# Extreme-value transfer of rough mask sidewalls

An ion that travels vertically reaches the film under a mask if it clears every part of the sidewall on its way down, so the edge etched into the film is set by the outermost protrusion of the wall. For a wall of $N$ independent Gaussian layers of rms displacement $s$, under premises P1 to P4 below, the position $X$ of the etched edge obeys

$$\langle X\rangle\sim s\sqrt{2\ln N},\qquad \operatorname{Var}X\sim\frac{\pi^2s^2}{12\ln N}\qquad(N\to\infty).$$

Here $X$ is measured from the mean plane of the mask wall into the opening, so a positive shift widens the masked area and narrows the trench.

## 1. Premises and conventions

We work in one cross-section perpendicular to the length of the trench. The coordinate $z$ is vertical. The coordinate $x$ runs across the trench, is zero on the mean plane of the mask wall and increases from the mask into the opening. Sections 2 to 10 treat a single wall, and Section 11 adds the opposite one.

- **P1, layered wall.** The mask has height $H$ and consists of $N$ horizontal layers of thickness $\ell=H/N$. In layer $i$ the mask material fills the region $x\le X_i$.
- **P2, statistics.** The displacements $X_1,\dots,X_N$ are independent Gaussian random variables. Each has mean zero, so the mean wall is vertical, and each has the same standard deviation $s>0$.
- **P3, ions.** Ions arrive at every $x$ and move on straight vertical lines. An ion that meets the mask is stopped without reflection, and the mask keeps its shape during the etch.
- **P4, etching.** The dielectric under the mask is removed vertically where ions arrive and is unchanged elsewhere. There is no lateral etching and no deposition.

Angle brackets denote the average over the ensemble of walls defined by P2, and $P(\cdots)$ denotes a probability. The *edge shift* is $\langle X\rangle$. The *edge roughness* is one standard deviation, $\sigma_X=\sqrt{\operatorname{Var}X}$. Both refer to a single cross-section, so no premise about correlations along the trench is needed.

Logarithms are natural. The notation $A\sim B$ means $A/B\to1$, and $o(B)$ stands for a term whose ratio to $B$ tends to zero, both as $N\to\infty$ at fixed $s$. The standard Gaussian density, its distribution function and its upper tail are

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad \Phi(u)=\int_{-\infty}^{u}\varphi(w)\,dw,\qquad Q(u)=1-\Phi(u).$$

They satisfy $\varphi'(u)=-u\varphi(u)$, $Q'(u)=-\varphi(u)$ and $\Phi(-u)=Q(u)$.

## 2. The shadow edge is a maximum

By P3 an ion keeps its value of $x$ while it descends. By P1 it passes layer $i$ precisely when $x>X_i$. It reaches the dielectric when it passes all layers, that is, when $x$ exceeds the largest of the $X_i$. By P4 the boundary of the irradiated region becomes the trench wall at every depth, and so

$$X=\max(X_1,\dots,X_N).\tag{1}$$

The maximum does not depend on the order of the layers, so a protrusion near the top of the mask has the same effect as an equal one near its foot.

We scale out the roughness amplitude by writing $U_i=X_i/s$ and $M=X/s$. The $U_i$ are independent standard Gaussian variables, and $M$ is their maximum. The distribution of $M$ therefore depends on $N$ and not on $s$.

## 3. Distribution for any number of layers

The event $M\le u$ is the event that $U_i\le u$ for all $i$. By independence its probability is the product of $N$ equal factors:

$$P(M\le u)=\Phi(u)^N.\tag{2}$$

Differentiation gives the density $N\varphi(u)\Phi(u)^{N-1}$. The mean and the variance of $M$ are then

$$m_N=\int_{-\infty}^{\infty}u\,N\varphi\,\Phi^{N-1}\,du,\qquad v_N=\int_{-\infty}^{\infty}(u-m_N)^2\,N\varphi\,\Phi^{N-1}\,du,\tag{3}$$

and in physical units

$$\langle X\rangle=s\,m_N,\qquad \operatorname{Var}X=s^2v_N.\tag{4}$$

A single layer is copied unchanged, with $m_1=0$ and $v_1=1$. An added layer cannot lower the maximum. It raises the maximum when it is the outermost of the $N+1$ layers, which by symmetry has probability $1/(N+1)$. Hence $m_N$ increases strictly with $N$.

For two layers the moments follow from the identity

$$M=\tfrac12(U_1+U_2)+\tfrac12|U_1-U_2|.$$

The first term has mean zero. The difference $U_1-U_2$ is Gaussian with variance 2, so its mean absolute value is $\sqrt2\,\sqrt{2/\pi}=2/\sqrt\pi$. The squares of the maximum and of the minimum add up to $U_1^2+U_2^2$, whose mean is 2. The minimum is distributed as $-M$, so each square has mean 1. Therefore

$$m_2=\frac1{\sqrt\pi},\qquad v_2=1-\frac1\pi.\tag{5}$$

Two layers thus give an edge that is displaced into the opening and has a smaller variance than either layer.

## 4. An upper bound on the shift

Take any $\lambda>0$. The exponential is convex, so Jensen's inequality gives $e^{\lambda m_N}\le\langle e^{\lambda M}\rangle$. The quantity $e^{\lambda M}$ is one of the $N$ positive terms $e^{\lambda U_i}$ and cannot exceed their sum. Completing the square in the Gaussian integral gives $\langle e^{\lambda U_i}\rangle=e^{\lambda^2/2}$. Together these facts yield

$$e^{\lambda m_N}\le Ne^{\lambda^2/2},\qquad\text{or}\qquad m_N\le\frac{\ln N}{\lambda}+\frac\lambda2.$$

For $N\ge2$ the right-hand side has its minimum where $-\ln N/\lambda^2+1/2=0$, at $\lambda=\sqrt{2\ln N}$. Inserting this value gives

$$m_N\le a,\qquad a\equiv\sqrt{2\ln N}.\tag{6}$$

The length $s\sqrt{2\ln N}$ is therefore an upper bound on the edge shift at every such $N$.

## 5. Bounds on the Gaussian tail

Equation (2) can be written as $[1-Q(u)]^N$, so its behaviour at large $N$ is governed by the tail $Q$. For $u>0$, direct differentiation gives

$$\frac{d}{du}\left[\frac{\varphi}{u}-Q\right]=-\frac{\varphi}{u^2},\qquad \frac{d}{du}\left[Q-\frac{u\varphi}{1+u^2}\right]=-\frac{2\varphi}{(1+u^2)^2}.$$

Both brackets decrease with $u$ and tend to zero as $u\to\infty$, so both are positive. This places $Q$ between $u\varphi/(1+u^2)$ and $\varphi/u$. We express the result through the logarithmic decay rate of the tail,

$$r(u)\equiv-\frac{d\ln Q}{du}=\frac{\varphi(u)}{Q(u)},$$

for which the two inequalities read

$$u<r(u)<u+\frac1u\qquad(u>0).\tag{7}$$

A further bound follows from shifting the integration variable. For $u\ge0$,

$$Q(u)=\int_0^\infty\varphi(u+w)\,dw=e^{-u^2/2}\int_0^\infty\varphi(w)\,e^{-uw}\,dw\le\tfrac12e^{-u^2/2},\tag{8}$$

because $e^{-uw}\le1$ and half of the Gaussian weight lies at $w>0$.

## 6. The limiting distribution

The mean number of layers that protrude beyond the scaled position $u$ is $NQ(u)$. We define the characteristic position $b$ as the one at which this number equals one:

$$NQ(b)=1.\tag{9}$$

From here on $N\ge3$. The tail $Q$ falls continuously and strictly from $1/2$ at $u=0$ to zero at infinity, so (9) has a unique positive solution, and $b\to\infty$ as $N\to\infty$.

By (7) the tail decays near $b$ at a rate between $b$ and $b+1/b$. We therefore measure distances from $b$ in units of $1/b$ and introduce

$$Y=b\,(M-b),\qquad n(y)=N\,Q\!\left(b+\frac yb\right).\tag{10}$$

The function $n(y)$ is the mean number of layers beyond the position that corresponds to $Y=y$. In these variables (2) becomes

$$P(Y\le y)=\left[1-\frac{n(y)}{N}\right]^N.\tag{11}$$

By (9), $n(y)$ is the ratio $Q(b+y/b)/Q(b)$. Its logarithm is thus an integral of the decay rate:

$$-\ln n(y)=\int_b^{b+y/b}r(u)\,du.\tag{12}$$

For $y>-b^2$ the whole interval of integration lies at positive $u$, where (7) applies. Split $r$ into $u$ and the excess $r-u$, which lies between 0 and $1/u$. The first part integrates to $y+y^2/(2b^2)$. The integral of the excess, called $R$, has the sign of $y$ and is bounded in magnitude by that of the integral of $1/u$:

$$-\ln n(y)=y+\frac{y^2}{2b^2}+R,\qquad |R|\le\left|\ln\left(1+\frac{y}{b^2}\right)\right|.\tag{13}$$

Now hold $y$ fixed and let $N\to\infty$. Since $b\to\infty$, the condition $y>-b^2$ is eventually met, and the last two terms in (13) vanish. Hence $n(y)\to e^{-y}$. The ratio $n/N$ then tends to zero, so $N\ln(1-n/N)\to-e^{-y}$, and (11) gives

$$\lim_{N\to\infty}P(Y\le y)=\exp\left(-e^{-y}\right).\tag{14}$$

This is the standard Gumbel distribution. We write $G$ for a random variable that has it.

## 7. Convergence of the moments

To pass from (14) to the mean and the variance by the dominated convergence theorem, we need a bound on both tails of $Y$ that does not depend on $N$. Let $y\ge0$ throughout this section.

**Upper tail.** The probability that at least one layer lies beyond a given position is at most the sum of the $N$ individual probabilities, which is $n(y)$. In (13) both $y^2/(2b^2)$ and $R$ are non-negative, so

$$P(Y>y)\le n(y)\le e^{-y}.$$

**Lower tail for $y<b^2$.** Equation (12) and the inequality $r>u$ give

$$\ln n(-y)=\int_{b-y/b}^{b}r(u)\,du\ge y-\frac{y^2}{2b^2}\ge\frac y2.$$

Apply $1-q\le e^{-q}$ to (11), with $q=n/N$, and then use $e^{y/2}\ge y/2$:

$$P(Y\le-y)\le e^{-n(-y)}\le\exp\left(-e^{y/2}\right)\le e^{-y/2}.$$

**Lower tail for $y\ge b^2$.** Put $w=y/b-b\ge0$, so that $Y\le-y$ means $M\le-w$. Equations (2) and (8) give

$$P(Y\le-y)=Q(w)^N\le2^{-N}e^{-Nw^2/2}.$$

By (9) and (8), $2^{-N}\le1/N=Q(b)\le e^{-b^2/2}$. In addition $e^{-Nw^2/2}\le e^{-w^2/2}$, so the probability is at most $e^{-(b^2+w^2)/2}$. Since $bw\le(b^2+w^2)/2$, we have $y=b^2+bw\le\tfrac32(b^2+w^2)$, and therefore

$$P(Y\le-y)\le e^{-y/3}.$$

The three cases show that each tail is at most $e^{-y/3}$ for all $y\ge0$ and all $N\ge3$. For a positive integer $k$, integration by parts expresses the $k$th moment through the tails:

$$\langle Y^k\rangle=\int_0^\infty k\,y^{k-1}\left[P(Y>y)+(-1)^kP(Y\le-y)\right]dy.$$

The integrand converges at each $y$ by (14). Its magnitude is at most $2k\,y^{k-1}e^{-y/3}$, which is integrable and independent of $N$. Dominated convergence then gives

$$\lim_{N\to\infty}\langle Y^k\rangle=\langle G^k\rangle.\tag{15}$$

## 8. Moments of the Gumbel distribution

The density of $G$ is the derivative of (14), namely $\exp(-y-e^{-y})$. The substitution $\tau=e^{-y}$ turns its moment generating function into Euler's integral for the gamma function. For $\lambda<1$,

$$\langle e^{\lambda G}\rangle=\int_{-\infty}^{\infty}e^{\lambda y}\exp\left(-y-e^{-y}\right)dy=\int_0^\infty\tau^{-\lambda}e^{-\tau}\,d\tau=\Gamma(1-\lambda).$$

For $|\lambda|<1$ the logarithm of the gamma function has the series

$$\ln\Gamma(1-\lambda)=\gamma\lambda+\sum_{k=2}^{\infty}\frac{\zeta(k)}{k}\lambda^k,$$

where $\gamma$ = 0.5772 is Euler's constant and $\zeta$ is the Riemann zeta function. The first three derivatives of this logarithm at $\lambda=0$ are the mean, the variance and the third central moment. With $\zeta(2)=\pi^2/6$ they are

$$\langle G\rangle=\gamma,\qquad \operatorname{Var}G=\frac{\pi^2}{6},\qquad \langle(G-\gamma)^3\rangle=2\zeta(3).\tag{16}$$

By (10), $M=b+Y/b$. Its mean is $b+\langle Y\rangle/b$ and its variance is $\operatorname{Var}Y/b^2$, so (15) and (16) give

$$m_N=b+\frac\gamma b+o\!\left(\frac1b\right),\qquad v_N\sim\frac{\pi^2}{6b^2}.\tag{17}$$

## 9. The characteristic position in terms of N

Insert $Q=\varphi/r$ in (9) to obtain $N\varphi(b)=r(b)$. Taking the logarithm, multiplying by 2 and using $a^2=2\ln N$ gives

$$b^2=a^2-\ln\left(2\pi b^2\right)-\varepsilon,\qquad \varepsilon=2\ln\frac{r(b)}{b}.\tag{18}$$

By (7) the ratio $r(b)/b$ lies between 1 and $1+1/b^2$, so $0<\varepsilon<2/b^2$.

Divide (18) by $b^2$ and let $N\to\infty$. Both $\ln(2\pi b^2)/b^2$ and $\varepsilon/b^2$ vanish, which proves $b\sim a$. It follows that

$$\ln\left(2\pi b^2\right)=\ln\left(2\pi a^2\right)+o(1)=\ln(4\pi\ln N)+o(1).$$

Equation (18) now has the form $b^2=a^2-\Delta$ with $\Delta=\ln(4\pi\ln N)+o(1)$. In the expansion of the square root, $b=a-\Delta/(2a)+\cdots$, the remainder is of order $\Delta^2/a^3$. It is $o(1/a)$, because $\Delta$ grows as $\ln\ln N$ while $a^2$ grows as $\ln N$, so that $\Delta^2/a^2\to0$. Thus

$$b=a-\frac{\ln(4\pi\ln N)}{2a}+o\!\left(\frac1a\right).\tag{19}$$

## 10. Result and consequences

Insert (19) in (17). Since $b\sim a$, we can replace $\gamma/b$ by $\gamma/a$ within the stated remainder, and $6b^2$ by $6a^2=12\ln N$ in the variance. With (4), the edge shift and the edge variance are

$$\boxed{\langle X\rangle=s\left[\sqrt{2\ln N}-\frac{\ln(4\pi\ln N)-2\gamma}{2\sqrt{2\ln N}}+o\!\left(\frac1{\sqrt{\ln N}}\right)\right]}\tag{20}$$

$$\boxed{\operatorname{Var}X\sim\frac{\pi^2s^2}{12\ln N}}\tag{21}$$

The second term of (20) tends to zero, which proves $\langle X\rangle\sim s\sqrt{2\ln N}$. Equations (3) and (4) hold under P1 to P4 for every $N$. Equations (20) and (21) hold under the same premises as $N\to\infty$.

**Shift and smoothing are linked.** The shift grows without bound while the roughness tends to zero, and both change as powers of $\ln N$. Their product has a limit that does not contain $N$:

$$\langle X\rangle\,\sigma_X\to\frac{\pi s^2}{\sqrt6}.$$

**The second term matters on the scale of the roughness.** Divide the gap between the bound (6) and the mean by $\sigma_X\sim\pi s/(\sqrt6\,a)$. The result is

$$\frac{sa-\langle X\rangle}{\sigma_X}\sim\frac{\sqrt6}{2\pi}\left[\ln(4\pi\ln N)-2\gamma\right],$$

which diverges. The leading term thus has a vanishing relative error, yet it overestimates the mean position by a growing number of standard deviations of the edge.

**Doubling the number of layers adds a shrinking increment.** Replacing $N$ by $2N$ raises $a^2$ by $2\ln2$, and hence raises $a$ by $\ln2/a+o(1/a)$. The second term in the bracket of (20) changes by $o(1/a)$, so

$$m_{2N}-m_N\sim\frac{\ln2}{\sqrt{2\ln N}}.\tag{22}$$

**The edge is not Gaussian.** Skewness, the third central moment divided by the cube of the standard deviation, is unchanged by a shift or a positive change of scale. By (15) and (16) the skewness of $X$ tends to $12\sqrt6\,\zeta(3)/\pi^3$ = 1.14. The positive sign means that large deviations towards the opening outweigh those towards the mask in the third moment.

**Finite numbers of layers.** The table compares the integrals (3), evaluated numerically, with the large-$N$ forms. Shifts are in units of $s$ and variances in units of $s^2$.

| $N$ | $m_N$ from (3) | $\sqrt{2\ln N}$ | Two terms of (20) | $v_N$ from (3) | $\pi^2/(12\ln N)$ |
|---|---|---|---|---|---|
| 10 | 1.539 | 2.146 | 1.631 | 0.3443 | 0.3572 |
| 100 | 2.508 | 3.035 | 2.556 | 0.1844 | 0.1786 |
| 1000 | 3.241 | 3.717 | 3.272 | 0.1235 | 0.1191 |
| 10000 | 3.852 | 4.292 | 3.873 | 0.0925 | 0.0893 |

In each row the leading term lies above $m_N$, as (6) requires, and the two-term form is closer to $m_N$. In each row the large-$N$ variance lies within 5% of $v_N$.

The plot below shows the edge shift and the edge roughness in units of $s$ against $N$, with the large-$N$ forms as curves and the values $m_N$ and $\sqrt{v_N}$ from (3) as points for the four rows of the table. The shift grows with $N$ while the roughness slowly falls. The two terms of (20) and the square root of (21) pass close to the points, whereas the leading term $\sqrt{2\ln N}$ stays well above $m_N$.

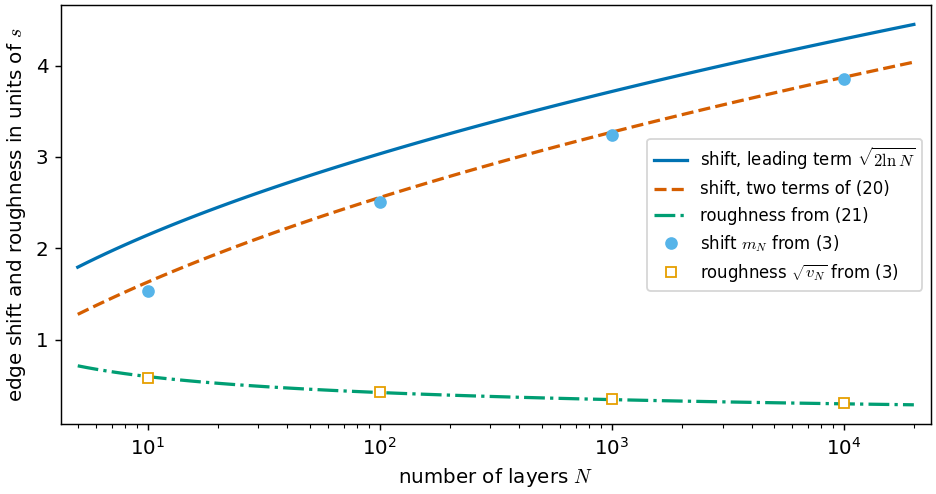

## 11. A trench with two walls

A trench needs one more premise.

- **P5, opposite wall.** The mean planes of the two mask walls are a distance $W_0$ apart. Each wall obeys P1 and P2 with the same $N$ and $s$, and the two walls are independent.

Let $X_L$ and $X_R$ be the two edge positions, each measured from its own mean plane into the opening. The separation of the edges is $W=W_0-X_L-X_R$, and it is the trench width wherever it is positive. Means add, and so do the variances of independent variables, so

$$\langle W\rangle=W_0-2s\,m_N,\qquad \sigma_W=s\sqrt{2v_N},\tag{23}$$

where $\sigma_W$ is the standard deviation of $W$.

The cross-section is closed to ions if $W\le0$. This requires at least one of the $2N$ layer edges to reach the centre line, a distance $W_0/2$ from its mean plane. Adding the individual probabilities gives

$$P(W\le0)\le2N\,Q\!\left(\frac{W_0}{2s}\right).\tag{24}$$

## 12. Illustration: a carbon mask over a deep dielectric trench

An amorphous carbon mask of height $H$ = 2000 nm has an opening of $W_0$ = 60 nm, through which a trench of depth $D$ = 3000 nm is etched into a dielectric. We describe the mask by P1 to P5, with an assumed layer thickness $\ell$ = 20 nm and an assumed rms displacement $s$ = 1.5 nm. The results below are those of this model and are not properties of amorphous carbon.

**Edge shift.** The wall has $N=H/\ell$ = 100 layers. Equations (3) and (4) give a shift of 3.76 nm per wall. The leading term $s\sqrt{2\ln N}$ gives 4.55 nm, which is too large by 21%. The two terms of (20) give 3.83 nm, which is too large by 1.9%. Halving the assumed layer thickness doubles $N$ and raises the shift by 0.36 nm according to (3), compared with 0.34 nm from (22).

**Edge roughness.** Equations (3) and (4) give $\sigma_X$ = 0.644 nm, which is 43% of the rms displacement of the mask wall. The square root of (21) gives 0.634 nm.

**Large protrusions.** By (2), the probability that the edge lies more than $3\sigma_X$ beyond its mean is $1-\Phi(m_N+3\sqrt{v_N})^N$, which is 0.73%. A Gaussian edge with the same mean and variance would give $Q(3)$, or 0.135%. Such protrusions are thus 5.4 times as probable as the Gaussian value.

**Trench width.** By (24) the probability that a cross-section is closed is at most 5.5 × 10⁻⁸⁷. Equation (23) gives a mean width of 52.5 nm, which is 7.52 nm less than the mask opening, with a standard deviation of 0.911 nm. The aspect ratio of the model trench, taken as depth over mean width, is therefore 57.2, compared with $D/W_0$ = 50 for smooth mask walls.